# Relaxation spectrum of a DRAM cell read through a distributed bitline

When the access transistor of a cell turns on, charge spreads between the cell capacitor and a resistive bitline. The decay rates follow from a diffusion equation on the line, with the cell as a dynamic boundary condition.

## Premises and conventions

- The bitline is uniform, with length $L$, total resistance $R$ and total capacitance $C_b$ to a conductor at fixed potential. Inductance and leakage are set to zero.
- The sense end, $X=0$, is open: no current flows there.
- At the far end, $X=L$, a constant access resistance $R_a>0$ leads to a linear cell capacitor $C_s$ whose other plate is at fixed potential.
- Before $t=0$ the whole bitline is at the precharge voltage and the cell differs from it by $\Delta$. The access path conducts from $t=0$ on.

Voltages are measured from the precharge voltage: $v$ on the line, $u$ on the cell. Define

$$x=\frac{X}{L},\quad \tau=RC_b,\quad s=\frac{t}{\tau},\quad r=\frac{C_s}{C_b},\quad q=\frac{R_a}{R}.$$

## Equations of motion

Ohm's law gives the current towards increasing $x$ as $I=-(1/R)\,\partial v/\partial x$. Charge conservation gives $C_b\,\partial v/\partial t=-\partial I/\partial x$. Together,

$$\frac{\partial v}{\partial s}=\frac{\partial^2 v}{\partial x^2},\qquad \left.\frac{\partial v}{\partial x}\right|_{x=0}=0 .$$

The current leaving the line at $x=1$ passes through $R_a$ and charges $C_s$:

$$-\frac{1}{R}\left.\frac{\partial v}{\partial x}\right|_{x=1}=\frac{v(1)-u}{R_a}=C_s\frac{du}{dt}.$$

In scaled form these are two conditions:

$$-v'(1)=\frac{v(1)-u}{q},\qquad \frac{du}{ds}=\frac{v(1)-u}{qr}. \tag{1}$$

## Why the rates are real and the modes complete

Write a state as the pair $(v,u)$ and use the inner product weighted by capacitance,

$$\langle (v,u),(w,z)\rangle=\int_0^1 v\,w\,dx+r\,u\,z .$$

The motion is $d(v,u)/ds=-\mathcal L(v,u)$ with $\mathcal L(v,u)=\big(-v'',\,(u-v(1))/(qr)\big)$. For two states that obey the end conditions, integration by parts and the first part of (1) give

$$\begin{aligned}
\langle \mathcal L(v,u),(w,z)\rangle
&=-v'(1)w(1)+\int_0^1 v'w'\,dx+\frac{(u-v(1))z}{q}\\
&=\int_0^1 v'w'\,dx+\frac{(v(1)-u)(w(1)-z)}{q}.
\end{aligned} \tag{2}$$

The last expression is symmetric in the two states, and it is non-negative when they are equal. The eigenvalues of $\mathcal L$ are therefore real and non-negative, and modes with different eigenvalues are orthogonal.

The form (2) is closed on $H^1(0,1)\times\mathbb R$, which embeds compactly in $L^2(0,1)\times\mathbb R$. By the spectral theorem for operators with compact resolvent, the modes are a complete set.

The form vanishes for equal states if and only if $v$ is constant and $u=v(1)$. This is the zero-rate mode $(1,1)$, the state of equal voltages. Every other eigenvalue can be written $k^2$ with $k>0$.

## The characteristic equation

For a mode proportional to $e^{-k^2s}$, the line equation is $v''=-k^2v$. With $v'(0)=0$ its solution is $v=A\cos kx$. Let $U$ be the cell amplitude. The first part of (1) reads $Ak\sin k=(A\cos k-U)/q$, so

$$U=A(\cos k-qk\sin k). \tag{3}$$

If $A=0$, then $U=0$ as well. Hence $A\neq0$, each eigenvalue has one independent mode, and we may set $A=1$.

The second part of (1) gives $-k^2U=(\cos k-U)/(qr)=k\sin k/r$, or

$$rkU=-\sin k. \tag{4}$$

Inserting (3) into (4) yields

$$\boxed{(1-rqk^2)\sin k+rk\cos k=0,\qquad \Gamma=\frac{k^2}{RC_b}} \tag{5}$$

where $\Gamma$ is the decay rate in real time. Where $\cos k$ and $1-rqk^2$ are both nonzero, division gives the equivalent form

$$\tan k=-\frac{rk}{1-rqk^2}.$$

At a root of (5), if one of these two factors vanishes, so does the other. Such a root is a valid mode, which is why (5) is the form to solve.

## One root in each interval

If $\sin k=0$ with $k>0$, the left side of (5) is $rk\cos k\neq0$, so there is no root. Elsewhere, division by $rk\sin k$ gives

$$\cot k=qk-\frac{1}{rk}. \tag{6}$$

On each interval $(n-1)\pi<k<n\pi$, with $n=1,2,\dots$, the left side falls strictly from $+\infty$ to $-\infty$. The right side rises strictly, and it stays finite except at $k\to0$, where it tends to $-\infty$. Each interval therefore contains exactly one root, $k_n$. This labels the full nonzero spectrum and supplies brackets for a root finder.

## A lumped bound on the slowest rate

For $0<k<\pi$, the partial-fraction series of the cotangent gives

$$k\cot k=1-2\sum_{m=1}^{\infty}\frac{k^2}{m^2\pi^2-k^2}<1-2\sum_{m=1}^{\infty}\frac{k^2}{m^2\pi^2}=1-\frac{k^2}{3}.$$

By (6), the left side equals $qk_1^2-1/r$ at $k=k_1$. Hence $k_1^2(q+1/3)<1+1/r$, or in circuit quantities

$$\Gamma_1<\frac{1}{(R_a+R/3)\,C_\parallel},\qquad C_\parallel=\frac{C_sC_b}{C_s+C_b}. \tag{7}$$

A single time constant built from $R_a+R/3$ and the series capacitance $C_\parallel$ thus makes the slowest decay look too fast. As $q\to\infty$ at fixed $r$, the bound forces $k_1\to0$. Then $k_1\cot k_1=1-k_1^2/3+O(k_1^4)$, and the ratio of the two sides of (7) tends to 1.

## Signal at the sense end

The initial state is $(0,\Delta)$. Its projection on $(1,1)$, whose squared norm is $1+r$, gives the final voltage $\Delta\,r/(1+r)$, in agreement with charge conservation.

For mode $n$, equation (4) gives $rU_n=-\sin k_n/k_n$. The squared norm is

$$N_n=\int_0^1\cos^2(k_nx)\,dx+rU_n^2=\frac12+\frac{\sin 2k_n}{4k_n}+\frac{\sin^2k_n}{rk_n^2}.$$

The expansion coefficient is $\Delta\,rU_n/N_n$. These coefficients are bounded, and $k_n>(n-1)\pi$, so for $t>0$ the exponentials make the series converge uniformly in $x$. Setting $x=0$ gives

$$\frac{v(0,t)}{\Delta}=\frac{r}{1+r}-\sum_{n=1}^{\infty}a_n e^{-\Gamma_nt},\qquad a_n=\frac{\sin k_n}{k_nN_n}. \tag{8}$$

Since $\sin k_n$ has the sign $(-1)^{n-1}$ on the $n$th interval, the $a_n$ alternate in sign.

## Numerical illustration: a doped-polysilicon bitline

Take a doped-polysilicon bitline with $R=$ 100 kΩ. The other parameters are assumed for this model: $C_b=$ 100 fF, $C_s=$ 25 fF and $R_a=$ 20 kΩ. Then $r=$ 0.250, $q=$ 0.200 and $\tau=$ 10 ns. Solving (5) in the first three intervals gives:

| $n$ | $k_n$ | $\Gamma_n$ (ns⁻¹) | $1/\Gamma_n$ (ns) | $a_n$ |
|---|---|---|---|---|
| 1 | 2.43 | 0.591 | 1.69 | 0.391 |
| 2 | 4.64 | 2.16 | 0.464 | −0.310 |
| 3 | 7.14 | 5.10 | 0.196 | 0.183 |

The final signal is 0.200 $\Delta$. The lumped expression in (7) gives a rate of 0.938 ns⁻¹, which is 1.59 times the slowest rate of the distributed model.

The plot below shows both rates against the access resistance $R_a$, with $R=$ 100 kΩ, $C_b=$ 100 fF and $C_s=$ 25 fF held fixed. The lumped expression lies above $\Gamma_1$ throughout; the gap is widest at small $R_a$, where the line resistance dominates, and closes as $R_a$ grows.

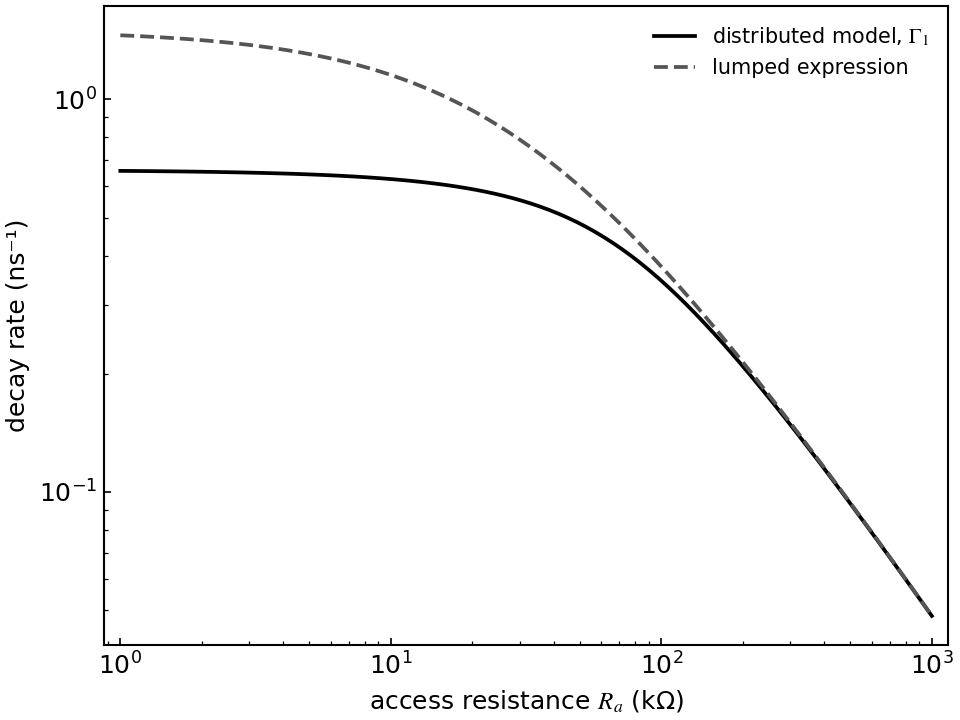

The slowest component of (8) has fallen to 1 % of the final signal at

$$t=\frac{1}{\Gamma_1}\ln\frac{a_1}{\eta\,r/(1+r)},$$

where $\eta$ is that fraction. For this model bitline, $t=$ 8.93 ns.